\section*{Question}

\textbf{Why may the returning electrons ionise with the same $M_1$ as the channel electrons?}

I am working through the programming of an n-channel floating-gate cell with the source grounded and the body at $V_B=-2$~V. Each channel electron makes $M_1$ holes by impact ionisation near the drain. Each of these holes is accelerated towards the body and makes $M_2$ electrons, which the same field returns to the oxide interface. A channel electron enters the floating gate with a small probability $P_1$, and a returning electron with a small probability $P_2$. If the returners also ionise with $M_1$, the ratio of gate current to source current is
\begin{equation}
\frac{I_G}{I_S}=P_1+P_2\,\frac{M_1M_2}{1-M_1M_2},\qquad M_1M_2<1 .
\label{eq:asked}
\end{equation}
I take the returners to be hotter than the channel electrons, so that $P_2\gg P_1$, yet the formula gives both kinds of electron the same ionisation yield. Where does that assumption enter the derivation, what is the first correction when it is dropped, and how large is the correction for this cell?

\section*{Answer}

The assumption enters the denominator of (\ref{eq:asked}) and leaves the numerator untouched. If the returners have their own yield $M_3$, the denominator becomes $1-M_2M_3$, and to first order the secondary part of the gate current changes by the fraction $M_2(M_3-M_1)/(1-M_1M_2)$. In the model cell worked out below, $M_3$ is $73$ times $M_1$, and the gate current rises by $0.40\,\%$.

\subsection*{Where the assumption enters}

All currents are magnitudes, and $q$ is the elementary charge. The following premises are kept throughout.

\begin{enumerate}
\item The currents are steady, and the terminal voltages and the floating-gate potential are held at one operating point.
\item Carriers act independently. Each yield or probability is a mean over all carriers of its kind, injected or not, and does not depend on the currents.
\item Each ionisation makes one electron--hole pair. The new electron made by an electron goes to the drain, and the new hole made by a hole goes to the body, in both cases without ionising or being injected.
\item Every hole made by an electron has the same yield $M_2$, whether a channel electron or a returner made it. All holes end at the body contact, and there is no recombination.
\end{enumerate}

Count per electron leaving the source. Let $h_n$ be the number of holes made by electrons in generation $n$, and $r_n$ the number of returners that these holes make. With $M_3$ the mean number of holes made by one returner,
\begin{equation}
h_1=M_1,\qquad r_n=M_2h_n,\qquad h_{n+1}=M_3r_n .
\label{eq:steps}
\end{equation}
Your assumption consists in writing $M_1$ for $M_3$ in the third relation. The first relation describes channel electrons, so it keeps $M_1$ whatever the returners do.

Iterating (\ref{eq:steps}) gives $r_n=M_1M_2(M_2M_3)^{n-1}$. For $M_2M_3<1$ the geometric series converge, and the totals over all generations are
\begin{equation}
H=\sum_{n=1}^{\infty}h_n=\frac{M_1}{1-M_2M_3},\qquad
N=\sum_{n=1}^{\infty}r_n=\frac{M_1M_2}{1-M_2M_3}.
\label{eq:totals}
\end{equation}
The channel electron contributes $P_1$ to the gate current and each of the $N$ returners contributes $P_2$, so
\begin{equation}
G\equiv\frac{I_G}{I_S}=P_1+P_2\,\frac{M_1M_2}{1-M_2M_3},\qquad M_2M_3<1 .
\label{eq:general}
\end{equation}
Setting $M_3=M_1$ recovers (\ref{eq:asked}).

The product $M_1M_2$ thus plays two roles in your formula. In the numerator it is the seed, the number of first-generation returners. In the denominator it stands in for the loop gain $M_2M_3$, the number of new returners per returner. The convergence condition belongs to the loop gain, so for $M_3>M_1$ the inequality $M_1M_2<1$ no longer guarantees a steady state.

\subsection*{The first correction}

Take both $M_1M_2<1$ and $M_2M_3<1$. Denote the equal-yield values by a subscript zero, and let $f$ be the share of the gate current that (\ref{eq:asked}) assigns to returners:
\begin{equation}
N_0=\frac{M_1M_2}{1-M_1M_2},\qquad G_0=P_1+P_2N_0,\qquad f=\frac{P_2N_0}{G_0}.
\label{eq:zero}
\end{equation}
The new denominator factorises as
\begin{equation}
1-M_2M_3=(1-M_1M_2)(1-\eta),\qquad
\eta=\frac{M_2(M_3-M_1)}{1-M_1M_2},
\label{eq:eta}
\end{equation}
so that $N=N_0/(1-\eta)$. Using $1/(1-\eta)=1+\eta+\eta^2/(1-\eta)$ in (\ref{eq:general}) gives
\begin{equation}
G=G_0+P_2\,\frac{M_1M_2^2\,(M_3-M_1)}{(1-M_1M_2)^2}+P_2N_0\,\frac{\eta^2}{1-\eta}.
\label{eq:first}
\end{equation}
The middle term, equal to $P_2N_0\eta$, is the first correction. The last term is the whole remainder, and its ratio to the first correction is $\eta/(1-\eta)$. The expansion parameter is therefore $\eta$, and $|\eta|\ll1$ does not require $M_3$ to be close to $M_1$ in ratio.

The first correction can also be counted directly. Each of the $N_0$ returners makes $M_3-M_1$ extra holes, and each extra hole makes $M_2$ returners. The unperturbed loop multiplies these by $1/(1-M_1M_2)$, and each of the resulting electrons is injected with probability $P_2$. The product of these five factors is $P_2N_0\eta$.

The relative change of the gate current is
\begin{equation}
\delta\equiv\frac{G-G_0}{G_0}=\frac{f\eta}{1-\eta},
\label{eq:delta}
\end{equation}
with the first-order value $f\eta$. It has the sign of $M_3-M_1$. To bound it, note that
\begin{equation}
M_2M_3-\eta=\frac{M_1M_2\,(1-M_2M_3)}{1-M_1M_2}\ge0 .
\end{equation}
Since $f\le1$ and $\eta/(1-\eta)$ increases with $\eta$, it follows for $M_3\ge M_1$ that
\begin{equation}
0\le\delta\le\frac{M_2M_3}{1-M_2M_3}.
\label{eq:bound}
\end{equation}
The loop gain therefore limits the error, however large the ratio $M_3/M_1$ is.

A second comparison is with the feedback that (\ref{eq:asked}) already contains. Its denominator adds $N_0-M_1M_2=N_0M_1M_2$ returners to the seed, and dropping the assumption adds a further $N-N_0$. Their ratio is
\begin{equation}
\frac{N-N_0}{N_0-M_1M_2}=\frac{M_3/M_1-1}{1-M_2M_3}.
\label{eq:compare}
\end{equation}
For $M_3\ge2M_1$ the omitted feedback exceeds the retained feedback.

\subsection*{Relating the yields to the injection probabilities}

To fix $M_3$, adopt a model in which each electron population arrives near the interface with an exponential energy distribution. The fraction with energy above $E$ is
\begin{equation}
\int_E^\infty\frac{e^{-E'/\theta}}{\theta}\,dE'=e^{-E/\theta},
\label{eq:tail}
\end{equation}
with the energy scale $\theta=\theta_1$ for channel electrons and $\theta=\theta_2$ for returners. An electron above the ionisation threshold $E_i$ makes one pair with probability $B$. An electron above the oxide barrier $\Phi>E_i$ is injected with probability $A$. The two outcomes are mutually exclusive, which requires $A+B\le1$, and $A$, $B$, $E_i$ and $\Phi$ are the same for both populations. Then
\begin{equation}
P_1=Ae^{-\Phi/\theta_1},\quad P_2=Ae^{-\Phi/\theta_2},\quad
M_1=Be^{-E_i/\theta_1},\quad M_3=Be^{-E_i/\theta_2}.
\label{eq:yields}
\end{equation}
The logarithms of $P_2/P_1$ and $M_3/M_1$ are the same quantity $1/\theta_1-1/\theta_2$ multiplied by $\Phi$ and by $E_i$ respectively. Eliminating it gives
\begin{equation}
\frac{M_3}{M_1}=\left(\frac{P_2}{P_1}\right)^{E_i/\Phi}.
\label{eq:power}
\end{equation}
Within this model, equal yields are equivalent to equal injection probabilities. Your premise $P_2\gg P_1$ forces $M_3>M_1$, so (\ref{eq:asked}) underestimates the gate current. Because $E_i/\Phi<1$, the ratio of the yields is smaller than the ratio of the injection probabilities.

\subsection*{The size at a body bias of $-2$~V}

Let the holes and the returners be heated in the drain--body junction, modelled as abrupt and one-sided in the depletion approximation. The body has acceptor density $N_A$ and permittivity $\varepsilon=\varepsilon_r\varepsilon_0$. With drain voltage $V_D$ and built-in voltage $V_{bi}$, the potential drop across the junction is $V_j=V_{bi}+V_D-V_B$. By Gauss's law the field falls linearly from its peak $F_j$ to zero over the width $W=\varepsilon F_j/(qN_A)$. The condition $F_jW/2=V_j$ then gives
\begin{equation}
F_j=\sqrt{\frac{2qN_AV_j}{\varepsilon}} .
\label{eq:field}
\end{equation}

A carrier with mean free path $\lambda$ in a uniform field $F$ gains the energy $E$ without a collision with probability $e^{-E/(q\lambda F)}$. The model identifies this with the fraction (\ref{eq:tail}), uses the peak field for $F$, and gives holes the same threshold and the same $B$ as electrons:
\begin{equation}
\theta_2=q\lambda_eF_j,\qquad \theta_h=q\lambda_hF_j,\qquad M_2=Be^{-E_i/\theta_h}.
\label{eq:scales}
\end{equation}
Here $\lambda_e$ and $\lambda_h$ are the electron and hole mean free paths. The channel scale $\theta_1$, the barrier $\Phi$ and the factor $A$ are taken to be independent of the body bias.

The drain is at $V_D=3.5$~V. For the junction I assume $N_A=1 \times 10^{18}$~cm$^{-3}$, $\varepsilon_r=12$ and $V_{bi}=1$~V. For the carriers I assume $\lambda_e=5$~nm, $\lambda_h=4$~nm and $\theta_1=0.2$~eV. For the two processes I assume $E_i=1.2$~eV, $\Phi=3$~eV, $A=0.1$ and $B=0.5$. All numbers that follow belong to this model cell.

At $V_B=-2$~V the junction drop is $6.5$~V and the peak field is $1.40 \times 10^{6}$~V/cm, so that $\theta_2=0.700$~eV and $\theta_h=0.560$~eV. Equations (\ref{eq:yields}) and (\ref{eq:scales}) give the injection probabilities
\begin{equation}
P_1=3.06 \times 10^{-8},\qquad P_2=0.00138,
\end{equation}
and the yields
\begin{equation}
M_1=0.00124,\qquad M_2=0.0587,\qquad M_3=0.0901.
\end{equation}
The ratio $P_2/P_1=4.50 \times 10^{4}$ corresponds through (\ref{eq:power}) to $M_3/M_1=72.7$. The seed is $M_1M_2=7.27 \times 10^{-5}$, while the loop gain is $M_2M_3=0.00528$. Both are below one, so both series converge.

Your formula gives $G_0=1.307 \times 10^{-7}$, of which returners carry the share $f=0.766$. The expansion parameter is $\eta=0.00521$, and the first correction relative to $G_0$ is
\begin{equation}
f\eta=0.399\,\% .
\end{equation}
The summed form (\ref{eq:general}) gives $G=1.312 \times 10^{-7}$, or $\delta=0.401\,\%$; the remainder in (\ref{eq:first}) is $0.52\,\%$ of the first correction. The floating-gate charge changes at the rate $-I_G$, so at fixed source current the charging rate at this operating point rises by the same fraction $\delta$.

The ratio (\ref{eq:compare}) is $72.0$, so the denominator of (\ref{eq:asked}) misses most of the feedback. The gate current is nevertheless within one per cent of $G_0$, because the first generation makes up the fraction $1-M_2M_3=99.5\,\%$ of all returners and is counted correctly in both formulas.

The bound (\ref{eq:bound}) shows how far this conclusion depends on the assumed electron distributions. For any channel scale $\theta_1\le\theta_2$, with the other parameters fixed, $\delta$ is at most $0.53\,\%$. For any returner distribution in which an electron ionises at most once, $M_3\le1$, and the same $M_2$ gives $\delta\le M_2/(1-M_2)=6.2\,\%$.

\subsection*{Dependence on the body bias}

Repeating the calculation with the other parameters fixed gives the following values.

\begin{center}
\begin{tabular}{cccccc}
\hline
$V_B$ (V) & $M_2$ & $M_3$ & $G_0$ & $f$ & $\delta$ (\%) \\
\hline
$0$ & $0.0381$ & $0.0637$ & $5.79 \times 10^{-8}$ & $0.47$ & $0.11$ \\
$-1$ & $0.0487$ & $0.0776$ & $8.78 \times 10^{-8}$ & $0.65$ & $0.24$ \\
$-2$ & $0.0587$ & $0.0901$ & $1.31 \times 10^{-7}$ & $0.77$ & $0.40$ \\
$-3$ & $0.0680$ & $0.101$ & $1.87 \times 10^{-7}$ & $0.84$ & $0.57$ \\
\hline
\end{tabular}
\end{center}

A more negative body raises both $\eta$ and the share $f$, so $\delta$ grows down the table, while staying below one per cent.

Compared with its first-order value $f\eta$ and with the bound (\ref{eq:bound}), the full correction $\delta$ is indistinguishable from the first and stays below the second over the plotted range of body bias, with $V_D=3.5$~V, $\theta_1=0.2$~eV and the other parameters fixed. As the body becomes more negative and the returners take over the gate current, $\delta$ reaches a growing fraction of the bound, which itself remains below one per cent in this range.

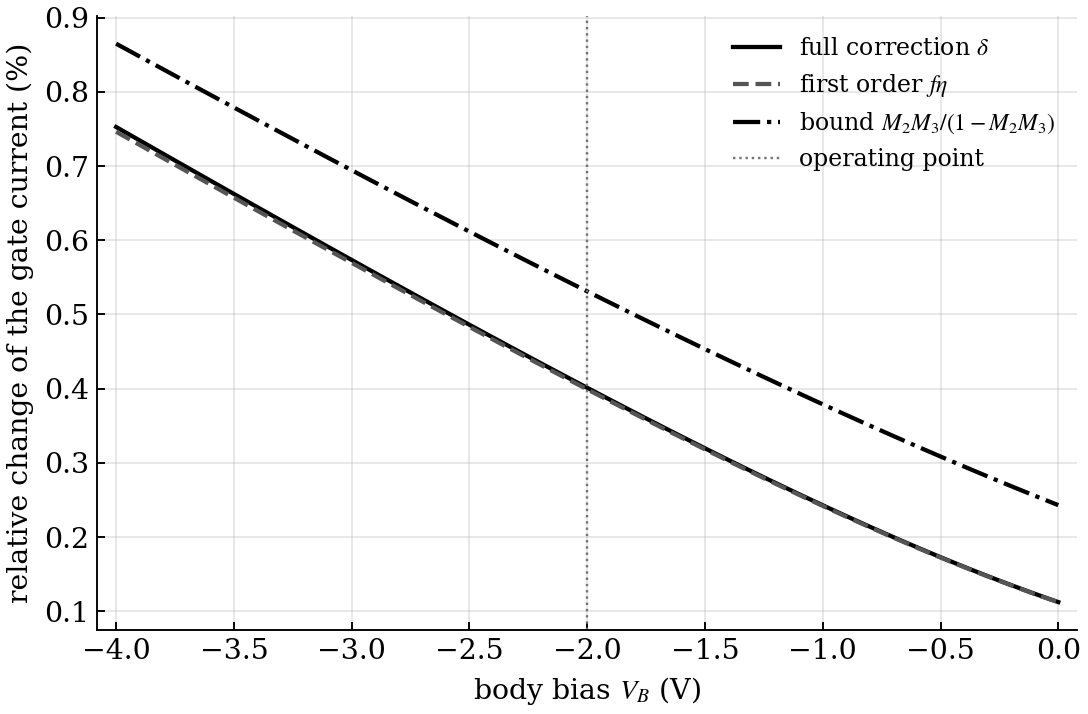

The correction can also be expressed as an equivalent change of bias. Both $\theta_2$ and $\theta_h$ are proportional to $V_j^{1/2}$, and $d\ln N_0/d\ln M_2=1/(1-M_1M_2)$. Hence
\begin{equation}
s\equiv\frac{d\ln(P_2N_0)}{dV_j}
=\frac{1}{2V_j}\left[\frac{\Phi}{\theta_2}+\frac{E_i}{(1-M_1M_2)\,\theta_h}\right],
\label{eq:slope}
\end{equation}
which is $0.494$~V$^{-1}$ at $V_B=-2$~V. Since $P_1$ is fixed, (\ref{eq:asked}) reproduces the corrected current when $P_2N_0$ is raised by the fraction $\eta$, to first order. Dropping the assumption is thus equivalent to making the body more negative by $\eta/s=11$~mV.

\subsection*{A form that does not need the assumption}

The body collects the $H$ holes made by electrons, together with one further hole for each returner. By (\ref{eq:totals}) the body current is
\begin{equation}
\frac{I_B}{I_S}=H+N=\frac{M_1(1+M_2)}{1-M_2M_3},
\label{eq:body}
\end{equation}
which is $0.00132$ for the model cell at $V_B=-2$~V. It contains the same denominator as the secondary gate current. Eliminating that denominator between (\ref{eq:general}) and (\ref{eq:body}) gives
\begin{equation}
I_G=P_1I_S+P_2\,\frac{M_2}{1+M_2}\,I_B .
\label{eq:free}
\end{equation}
The yield $M_3$ has cancelled: dropping the assumption multiplies the body current and the secondary gate current by the same factor $1/(1-\eta)$. Under the four premises, (\ref{eq:free}) holds for every returner yield with $M_2M_3<1$.